Two residual widths, two unknowns

LECTURER: A sensor 50 µm thick has pixels of pitch p = 25 µm and binary readout. Tracks cross it at normal incidence, spread uniformly in x. We treat x alone, so "pixel" means a column of the matrix. A track within a strip of width s centred on a border between two pixels fires both; any other track fires one, and 0 < s < p. A reference telescope predicts x for each track. Its error has mean zero and rms τ, and is independent of where the track crosses the pixel. Find s, τ and the sensor's own rms resolution σ.

These readings are made for the exercise and rounded as data are:

Tracks: N = 20000
Two-pixel clusters: N₂ = 6437
Rms residual, one-pixel clusters: r₁ = 5.51 ± 0.03 µm
Rms residual, two-pixel clusters: r₂ = 3.40 ± 0.03 µm

A residual is the telescope's prediction minus the position assigned by the sensor. The ± values are standard uncertainties that include rounding, and the errors of r₁, r₂ and N₂ are taken as independent.

STUDENT: What position does the sensor assign? It has no pulse heights.

LECTURER: The pixel centre for one hit, the shared border for two. Each is the midpoint of the interval the track can have crossed. With uniform tracks the midpoint is the mean position, and the mean minimises the mean square error.

STUDENT: Then two-pixel clusters should be worse. Two pixels cover twice the width.

LECTURER: The pixels do, but the tracks that fire both lie in a strip of width s. A uniform distribution of width w has variance w²/12, so the sensor's error variances are

one pixel: (p − s)²/12
two pixels: s²/12

Two-pixel clusters are the better ones whenever s < p/2.

STUDENT: And the resolution over all tracks?

LECTURER: Weight the variances by the fractions of tracks, (p − s)/p and s/p:

σ² = [s³ + (p − s)³]/(12p) = (p² − 3sp + 3s²)/12.

At s = 0 this gives σ = p/√12. The derivative dσ²/ds = (2s − p)/4 is negative up to s = p/2 and positive beyond, so σ falls to a minimum p/√48 at s = p/2. For our pitch these two values are 7.22 µm and 3.61 µm.

STUDENT: So I pool all residuals, take their rms and solve for s. Why split the sample?

LECTURER: The pooled mean square residual is σ² + τ², one equation for two unknowns.

STUDENT: Suppose someone tells me τ.

LECTURER: You still get two answers. Replacing s by p − s leaves σ² unchanged, so the pooled width cannot tell a narrow strip from a wide one. The split sample can. The telescope error is independent of the crossing point, so variances add in each class:

r₁² = (p − s)²/12 + τ²
r₂² = s²/12 + τ²

STUDENT: Two quadratics. That could give two roots again.

LECTURER: Subtract them. Both τ² and s² cancel:

r₁² − r₂² = (p² − 2sp)/12,

s = p/2 − 6(r₁² − r₂²)/p.

The equation is linear in s, so it has one root. The data give s = 7.99 µm. The mirror value that the pooled width would also have allowed is 17.0 µm.

STUDENT: Then τ follows from the second equation.

LECTURER: Yes: τ = √(r₂² − s²/12) = 2.50 µm. Inserting s in the formula for σ gives σ = 4.26 µm, which lies between the two values we found for s = 0 and s = p/2.

The curve reaches this σ at two strip widths, 7.99 µm and 17.0 µm, placed symmetrically about the minimum at s = p/2. It shows σ over all tracks against s, with the pitch held at p = 25 µm. Knowing σ alone would leave both crossings open; the split sample selects the left one.

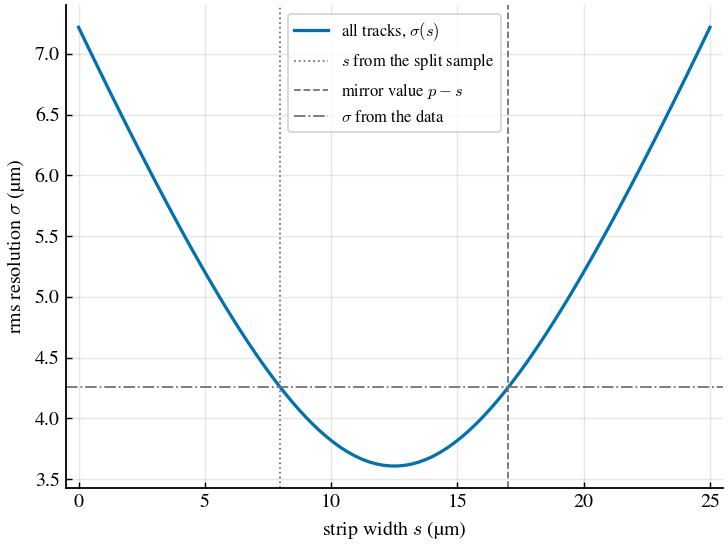

STUDENT: Now the errors. For s I differentiate?

LECTURER: To first order in the data errors δr₁ and δr₂,

δs = −(12/p)(r₁ δr₁ − r₂ δr₂).

The two errors are independent, so their contributions add in squares. With u denoting a standard uncertainty,

u(s) = (12/p) √[r₁² u(r₁)² + r₂² u(r₂)²] = 0.093 µm.

STUDENT: For τ I have τ² = r₂² − s²/12. I know u(r₂) and u(s), so I add those two contributions in squares as well.

LECTURER: That would need r₂ and s to have independent errors. But s was computed from r₂. Go back to the data before squaring anything:

2τ δτ = 2r₂ δr₂ − (s/6) δs.

Insert δs and collect terms:

τ δτ = (s/p) r₁ δr₁ + (1 − s/p) r₂ δr₂.

STUDENT: The coefficient of δr₂ has shrunk from r₂ to (1 − s/p) r₂.

LECTURER: Because an upward error in r₂ also raises s, and the larger s²/12 removes part of the change in τ². Now the terms are independent:

u(τ) = (1/τ) √[(s/p)² r₁² u(r₁)² + (1 − s/p)² r₂² u(r₂)²] = 0.035 µm.

Your shortcut would have given 0.048 µm, which is too large here.

STUDENT: Does σ inherit the same trouble?

LECTURER: No. With p taken as known, σ depends on the data through s alone. From 2σ δσ = (2s − p) δs/4,

u(σ) = |2s − p| u(s)/(8σ) = 0.025 µm.

The factor multiplying u(s) is 0.27. It vanishes at s = p/2, where σ has its minimum and a small error in s drops out to first order.

STUDENT: You haven't used N₂. The fraction of two-pixel clusters estimates s/p directly, so why bother with widths?

LECTURER: The count alone gives s but says nothing about τ. Use it as a second route to s. Let f = N₂/N. For N independent tracks the count is binomial, so

s(count) = p f = 8.05 µm,

u[s(count)] = p √[f(1 − f)/N] = 0.083 µm.

STUDENT: That is not the s we had.

LECTURER: The difference is 0.058 µm. The errors of the two routes are independent by our premise, so the standard uncertainty of the difference is √{u(s)² + u[s(count)]²} = 0.12 µm. The difference is smaller than that, and the readings are consistent with one strip width.

STUDENT: And the thickness? You gave me 50 µm and never used it.

LECTURER: At normal incidence a track has the same x at every depth, so the thickness appears in none of the equations. Whatever sets the strip width is contained in s, which we inferred instead of calculating.

STUDENT: Then my answer is:

s = 7.99 ± 0.093 µm
τ = 2.50 ± 0.035 µm
σ = 4.26 ± 0.025 µm

May I treat these as three independent results?

LECTURER: No. All three come from r₁ and r₂. For any further quantity built from them, write its change in terms of δr₁ and δr₂ first, collect the coefficients, and then add in squares.